# One dielectric constant for a polar exciton?

In a polar crystal, the ions screen an exciton only as fast as they can move. For a fixed 1s state, its mean electron–hole attraction scales as $(1-fy)/\varepsilon_\infty$. Here $y=1-\varepsilon_\infty/\varepsilon_0$, and $f$ is the surviving fraction of the static ionic screening.

The map shows where the high-frequency constant $\varepsilon_\infty$ or the static constant $\varepsilon_0$ reproduces this attraction to 10%. It comes from a continuum model with one LO mode, second-order phonon exchange, no thermal phonons and one infinitely heavy carrier. $R_\infty$ is the binding energy with $\varepsilon_\infty$.

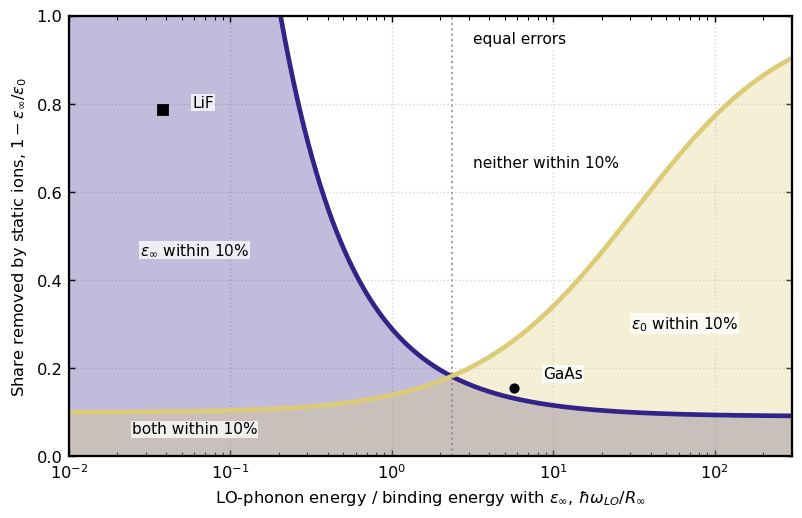

**(a)** A crystal has $\varepsilon_0=2\varepsilon_\infty$. For which ratios $\hbar\omega_{LO}/R_\infty$ does either constant suffice, and what is $f$ at each limit?

**(b)** Can either constant be trusted over some range of ratios whatever the value of $\varepsilon_0$?

## Solution

**(a)** Here $y=0.5$. Follow that height across the map: it leaves the blue region near 0.5 and enters the yellow one near 25. Between them, over a factor of about 50, neither constant will do, and $f$ itself must be evaluated.

On the blue border, $\varepsilon_\infty$ overestimates the attraction by 10%:

$$\frac{fy}{1-fy}=0.1\;\Rightarrow\; f=\frac{1}{11y}\approx0.18.$$

On the yellow border, $\varepsilon_0$ underestimates it by 10%:

$$\frac{(1-f)y}{1-fy}=0.1\;\Rightarrow\; f=\frac{1-0.1/y}{0.9}\approx0.89.$$

Other mass ratios lower $f$. The $\varepsilon_\infty$ limit therefore stays safe, while the $\varepsilon_0$ limit moves right. The general bound $f\ge\lambda/(\lambda+4)$, with $\lambda=\hbar\omega_{LO}/R_\infty$, guarantees $\varepsilon_0$ from $\lambda=32$.

**(b)** Only $\varepsilon_\infty$ can. The blue border leaves through the top of the map at a ratio of about 0.2, where $f=1/11$. Further left, $f$ is smaller still, so the ions remove less than 1/11 of the attraction even as $y\to1$. The square marker lies there, so its verdict survives any revision of $\varepsilon_0$.

The yellow border has no such exit: at $y=1$ its condition demands $f=1$, an infinitely fast lattice.

These ranges concern the attraction alone; exciton levels also contain the polaron shifts of the band edges.